## Localisation threshold of the positive oxygen vacancy, with one silicon neighbour replaced by germanium

### 1. Premises and conventions

An oxygen vacancy in SiO$_2$ leaves two cations facing each other. In the positive charge state one electron is shared between them. Site 1 is silicon and site 2 is either silicon (the equivalent pair) or germanium (the substituted pair). The derivation rests on these premises.

1. The electron occupies the space of two orthonormal orbitals $|1\rangle$ and $|2\rangle$, one on each site. All other electrons form closed shells without spin density.
2. The orbitals are coupled by a matrix element $-t$ with $t>0$.
3. One lattice coordinate $Q$ couples to the difference of the site energies. It is classical and at rest, with a stiffness $k>0$ that does not depend on where the electron sits. All other coordinates are fixed, so that $t$ is constant.
4. A stable configuration is a local minimum of the energy with respect to $Q$, with the electron in its ground state at that $Q$.

The Pauli matrices are written in the basis $(|1\rangle,|2\rangle)$, so $\sigma_z=|1\rangle\langle1|-|2\rangle\langle2|$. For the equivalent pair,

$$H=-t\,\sigma_x+GQ\,\sigma_z+\tfrac12kQ^2 ,\qquad G>0. \tag{1}$$

The sign of $G$ is a choice of the positive direction of $Q$: for $Q>0$ site 2 is lowered and site 1 is raised.

### 2. The substituted pair reduces to one extra parameter

Germanium on site 2 can change both the site energy and the strength of the lattice coupling. Let the site energies at $Q=0$ be $+\delta$ and $-\delta$, and let their slopes in $Q$ be $+g_1$ and $-g_2$, with $g_1+g_2>0$. The site occupations are $(1\pm\sigma_z)/2$, so the coupling term is

$$g_1Q\,\frac{1+\sigma_z}{2}-g_2Q\,\frac{1-\sigma_z}{2}=GQ\,\sigma_z+FQ,\qquad G=\frac{g_1+g_2}{2},\quad F=\frac{g_1-g_2}{2}.$$

The term $FQ$ does not depend on the electron's position. It is absorbed by completing the square:

$$\tfrac12kQ^2+FQ=\tfrac12k\left(Q+\frac Fk\right)^2-\frac{F^2}{2k}.$$

With $Q'=Q+F/k$, the coupling becomes $GQ\sigma_z=GQ'\sigma_z-(GF/k)\sigma_z$. Dropping the constant $-F^2/2k$ and renaming $Q'$ as $Q$ gives

$$H=-t\,\sigma_x+(GQ+\Delta)\,\sigma_z+\tfrac12kQ^2,\qquad \Delta=\delta-\frac{g_1^2-g_2^2}{4k}. \tag{2}$$

Both changes on site 2 are thus contained in $G$ and in one asymmetry $\Delta$. The meaning of $\Delta$ follows from setting $t=0$. An electron confined to site 1 has the energy $\Delta+GQ+kQ^2/2$, with minimum $\Delta-G^2/2k$. On site 2 the minimum is $-\Delta-G^2/2k$. Hence $2\Delta$ is the difference between the relaxed energies of the two fully localised states. The case $\Delta>0$, in which germanium is the favoured site, is treated below. The opposite sign follows by exchanging the site labels and reversing $Q$.

The lattice enters the results through the energy

$$\lambda=\frac{G^2}{k}, \tag{3}$$

which is twice the relaxation energy $G^2/2k$ of a fully localised electron.

### 3. Energy as a function of the site polarisation

Define the site polarisation as the excess occupation of site 2,

$$p=n_2-n_1=-\langle\sigma_z\rangle,\qquad n_2=\frac{1+p}{2},\quad n_1=\frac{1-p}{2}. \tag{4}$$

Since the single electron carries all the spin and $H$ contains no spin operator, $n_1$ and $n_2$ are also the shares of the spin on the two sites.

For a normalised state of a two-level system, $\langle\sigma_x\rangle^2+\langle\sigma_y\rangle^2+\langle\sigma_z\rangle^2=1$. At fixed $p$ the term $-t\langle\sigma_x\rangle$ is lowest when $\langle\sigma_y\rangle=0$ and $\langle\sigma_x\rangle=+\sqrt{1-p^2}$. The energy is then

$$E(p,Q)=-t\sqrt{1-p^2}-(GQ+\Delta)p+\tfrac12kQ^2. \tag{5}$$

Its part that depends on $Q$ equals $\tfrac12k(Q-Gp/k)^2-\tfrac12\lambda p^2$. The minimum over $Q$ lies at

$$Q=\frac{G}{k}\,p, \tag{6}$$

and leaves

$$W(p)=-t\sqrt{1-p^2}-\tfrac12\lambda p^2-\Delta p . \tag{7}$$

Minimising (5) over $p$ at fixed $Q$ instead gives the lower energy surface, which is $\tfrac12kQ^2$ plus the lower eigenvalue of the electronic matrix:

$$V(Q)=\tfrac12kQ^2-\sqrt{t^2+(GQ+\Delta)^2}. \tag{8}$$

Premise 4 refers to minima of $V$. They have to be matched with the minima of $W$. Both functions have their stationary points where $\partial E/\partial p=\partial E/\partial Q=0$, and there $V=W=E$. The second derivatives of (5) are

$$E_{QQ}=k,\qquad E_{pp}=\frac{t}{(1-p^2)^{3/2}},\qquad E_{pQ}=-G .$$

Eliminating one variable at a stationary point gives

$$W''=\frac{E_{pp}E_{QQ}-E_{pQ}^2}{E_{QQ}},\qquad V''=\frac{E_{pp}E_{QQ}-E_{pQ}^2}{E_{pp}} .$$

Both denominators are positive, so $W''$ and $V''$ have the same sign. Nondegenerate minima of $W$ are therefore minima of $V$, and likewise for maxima. The degenerate cases are examined where they occur. The derivatives needed are

$$W'(p)=\frac{tp}{\sqrt{1-p^2}}-\lambda p-\Delta,\qquad W''(p)=\frac{t}{(1-p^2)^{3/2}}-\lambda . \tag{9}$$

Because $W'\to\pm\infty$ as $p\to\pm1$, every minimum lies inside the interval $-1<p<1$.

### 4. Equivalent sites: the threshold

For $\Delta=0$ the stationarity condition factorises:

$$p\left(\frac{t}{\sqrt{1-p^2}}-\lambda\right)=0 .$$

The root $p=0$ is the symmetric state, with half of the spin on each site. Its curvatures are

$$W''(0)=t-\lambda,\qquad V''(0)=k-\frac{G^2}{t}. \tag{10}$$

It is a minimum for $\lambda<t$ and a maximum for $\lambda>t$. At $\lambda=t$ the curvature vanishes, but $W'=tp\,[(1-p^2)^{-1/2}-1]$ has the sign of $p$, so $p=0$ is still a minimum of $W$. The surface $V$ also has a minimum there, since $V'=kQ\,[1-t/\sqrt{t^2+G^2Q^2}]$ has the sign of $Q$.

The other factor vanishes at $\sqrt{1-p^2}=t/\lambda$. This has nonzero solutions $p=\pm p_0$ exactly when $\lambda>t$:

$$\boxed{\;\frac{G^2}{k}>t:\qquad p_0=\sqrt{1-\left(\frac{tk}{G^2}\right)^2}\;} \tag{11}$$

At these points $W''=\lambda^3/t^2-\lambda>0$, so both are minima. The electron localises preferentially on one site, and the lattice is displaced by $\pm Gp_0/k$. Inserting $p_0$ into (7) gives $W(\pm p_0)=-(\lambda^2+t^2)/2\lambda$. The barrier between the two minima is consequently

$$B_0=W(0)-W(p_0)=\frac{(\lambda-t)^2}{2\lambda}. \tag{12}$$

For equivalent sites the threshold separates two classes of centre. The name *shared-spin* denotes $p=0$, and the name *E$'_\gamma$-like* denotes the class with unequal spin shares, $p=\pm p_0$.

### 5. Unequal sites: what becomes of the threshold

For $\Delta>0$ set $p=\sin\theta$ with $-\pi/2<\theta<\pi/2$. The condition $W'=0$ becomes

$$f(\theta)\equiv t\tan\theta-\lambda\sin\theta=\Delta ,\qquad f'(\theta)=\frac{t}{\cos^2\theta}-\lambda\cos\theta=W''(p)\cos\theta . \tag{13}$$

Since $\cos\theta>0$, a root on a rising part of $f$ is a minimum and a root on a falling part is a maximum. Counting minima thus means counting the rising crossings of $f$ with the level $\Delta$.

**Weak lattice coupling, $\lambda\le t$.** Here $f'\ge t(\cos^{-2}\theta-\cos\theta)\ge0$, with equality at most at $\theta=0$. The function $f$ rises from $-\infty$ to $+\infty$ and passes through zero at $\theta=0$. There is one root, it has $\theta>0$, and it is a minimum. The spin is weighted towards germanium for every $\Delta>0$. For small $\Delta$, the expansion $W'=(t-\lambda)p+tp^3/2-\Delta+\dots$ gives to leading order

$$p\simeq\frac{\Delta}{t-\lambda}\quad(\lambda<t),\qquad p\simeq\left(\frac{2\Delta}{t}\right)^{1/3}\quad(\lambda=t). \tag{14}$$

As $\Delta$ grows from zero to infinity, $p$ runs continuously from 0 to 1. A large polarisation of the substituted centre therefore does not by itself show that $\lambda>t$.

**Strong lattice coupling, $\lambda>t$.** Now $f'$ vanishes at $\theta=\pm\theta_c$, where

$$\cos^3\theta_c=\frac t\lambda . \tag{15}$$

The function rises up to $-\theta_c$, falls between $-\theta_c$ and $\theta_c$, and rises again. Using $t=\lambda\cos^3\theta_c$, its local maximum is

$$f(-\theta_c)=\lambda\sin\theta_c-t\tan\theta_c=\lambda\sin\theta_c\,(1-\cos^2\theta_c)=\lambda\sin^3\theta_c\equiv\Delta_c .$$

By (15), $\sin^2\theta_c=1-(t/\lambda)^{2/3}$, and so

$$\Delta_c=\lambda\left[1-\left(\frac t\lambda\right)^{2/3}\right]^{3/2}=\left(\lambda^{2/3}-t^{2/3}\right)^{3/2}. \tag{16}$$

Since $f$ is odd, its local minimum is $-\Delta_c<0$. The last rising branch therefore crosses every level $\Delta>0$ once, which gives a minimum with $p>0$ on the germanium side. The first rising branch ends at the height $\Delta_c$. It supplies a second minimum, with $p<0$ on the silicon side, if $\Delta<\Delta_c$. At $\Delta=\Delta_c$ this branch touches the level at $-\theta_c$ without crossing it. There $W'$ does not change sign, and the point is not a minimum. Nor is it a minimum of $V$: by (8), $V'$ is $k$ times the difference between $Q$ and $Gp(Q)/k$, where $p(Q)$ is the polarisation of the electronic ground state and increases with $Q$. The sign of this difference equals that of $W'$ at $p(Q)$, so $V'$ does not change sign either.

The condition for two localised states of the substituted vacancy is thus

$$\boxed{\;\left(\frac{G^2}{k}\right)^{2/3}>t^{2/3}+\Delta^{2/3}\;} \tag{17}$$

For $\Delta\to0$ it returns to $G^2/k>t$. The asymmetry raises the coupling needed for localisation on the unfavoured site.

### 6. Order, polarisation and barriers of the two states

Let $p_-<p_m<p_+$ be the silicon-side minimum, the intermediate maximum and the germanium-side minimum for $0<\Delta<\Delta_c$. Three statements follow.

*The germanium side is lower.* Equation (7) gives $W(|p_-|)-W(p_-)=-2\Delta|p_-|<0$. The silicon-side minimum is therefore not the lowest point of $W$, and the lowest point must be $p_+$.

*The polarisations differ in size.* At $\pm p_0$ the function $f$ is zero, below the level $\Delta$. On each rising branch the root moves to larger $\theta$ as $\Delta$ increases from zero. Hence $p_+>p_0$ and $|p_-|<p_0$.

*The barriers shift in opposite directions.* At a stationary point $W'=0$, so the total derivative of $W$ with respect to $\Delta$ is its explicit part, $-p$. For the barriers $B_-=W(p_m)-W(p_-)$ and $B_+=W(p_m)-W(p_+)$,

$$\frac{dB_-}{d\Delta}=p_--p_m<0,\qquad \frac{dB_+}{d\Delta}=p_+-p_m>0 . \tag{18}$$

The barrier out of the silicon-side state decreases from $B_0$ and vanishes at $\Delta_c$, where $p_-$ and $p_m$ merge.

The vertical electronic gap at fixed $Q$ is the difference of the two eigenvalues, $2\sqrt{t^2+(GQ+\Delta)^2}$. At a stationary point (6) and (13) give $GQ+\Delta=\lambda\sin\theta+\Delta=t\tan\theta$, and the gap becomes

$$\varepsilon=\frac{2t}{\cos\theta}=\frac{2t}{\sqrt{1-p^2}} . \tag{19}$$

### 7. Numerical illustration: a germanium-substituted vacancy

The model centre has the assumed parameters $t=$ 0.4 eV, $G=$ 3 eV/Å, $k=$ 10 eV/Å$^2$ and $\Delta=$ 0.1 eV. The numbers that follow belong to this model.

Equation (3) gives $\lambda=$ 0.900 eV, which exceeds $t$. With equivalent sites the polarisation would be $p_0=$ 0.896 and the barrier $B_0=$ 0.139 eV.

With the asymmetry, (17) requires $\lambda$ to exceed 0.660 eV, and this is met. Equivalently, (16) gives $\Delta_c=$ 0.243 eV, which is larger than the assumed $\Delta$. The centre therefore has two localised states. Solving (13) on the three branches of $f$ and using (4), (6), (7) and (19) gives:

| Stationary point | $p$ | spin share on Ge | $Q$ (Å) | $W$ (eV) | gap $\varepsilon$ (eV) |
|---|---|---|---|---|---|
| minimum, Ge side | 0.918 | 0.959 | 0.275 | −0.630 | 2.02 |
| maximum | −0.203 | 0.398 | −0.0610 | −0.390 | 0.817 |
| minimum, Si side | −0.860 | 0.0700 | −0.258 | −0.451 | 1.57 |

The germanium-side state is lower by 0.179 eV. The barrier is 0.0610 eV from the silicon side and 0.240 eV from the germanium side, one below and the other above $B_0$, as (18) requires. Passing from one minimum to the other displaces the lattice coordinate by 0.533 Å and changes the spin share on germanium from 0.0700 to 0.959.

The loss of the silicon-side minimum at $\Delta_c$, derived in Section 5, appears in the lower energy surface $V(Q)$ of (8), plotted for $\Delta=0$, $\Delta=$ 0.1 eV and $\Delta=\Delta_c=$ 0.243 eV, with $t=$ 0.4 eV, $G=$ 3 eV/Å and $k=$ 10 eV/Å$^2$ held fixed. The two minima are equally deep for $\Delta=0$, and at the intermediate asymmetry the one on the silicon side is higher and has the smaller barrier. At $\Delta_c$ only the minimum on the germanium side remains.

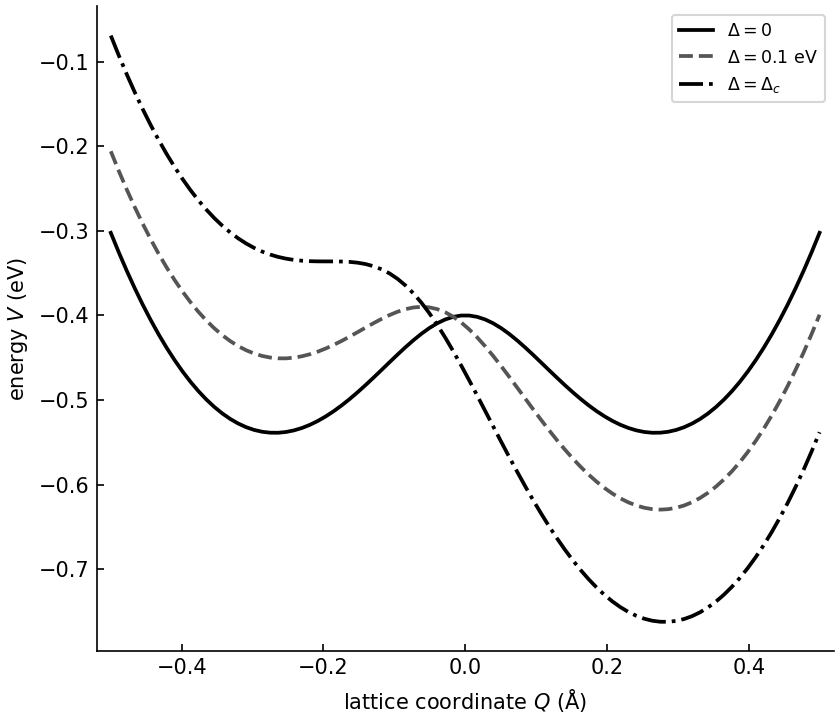

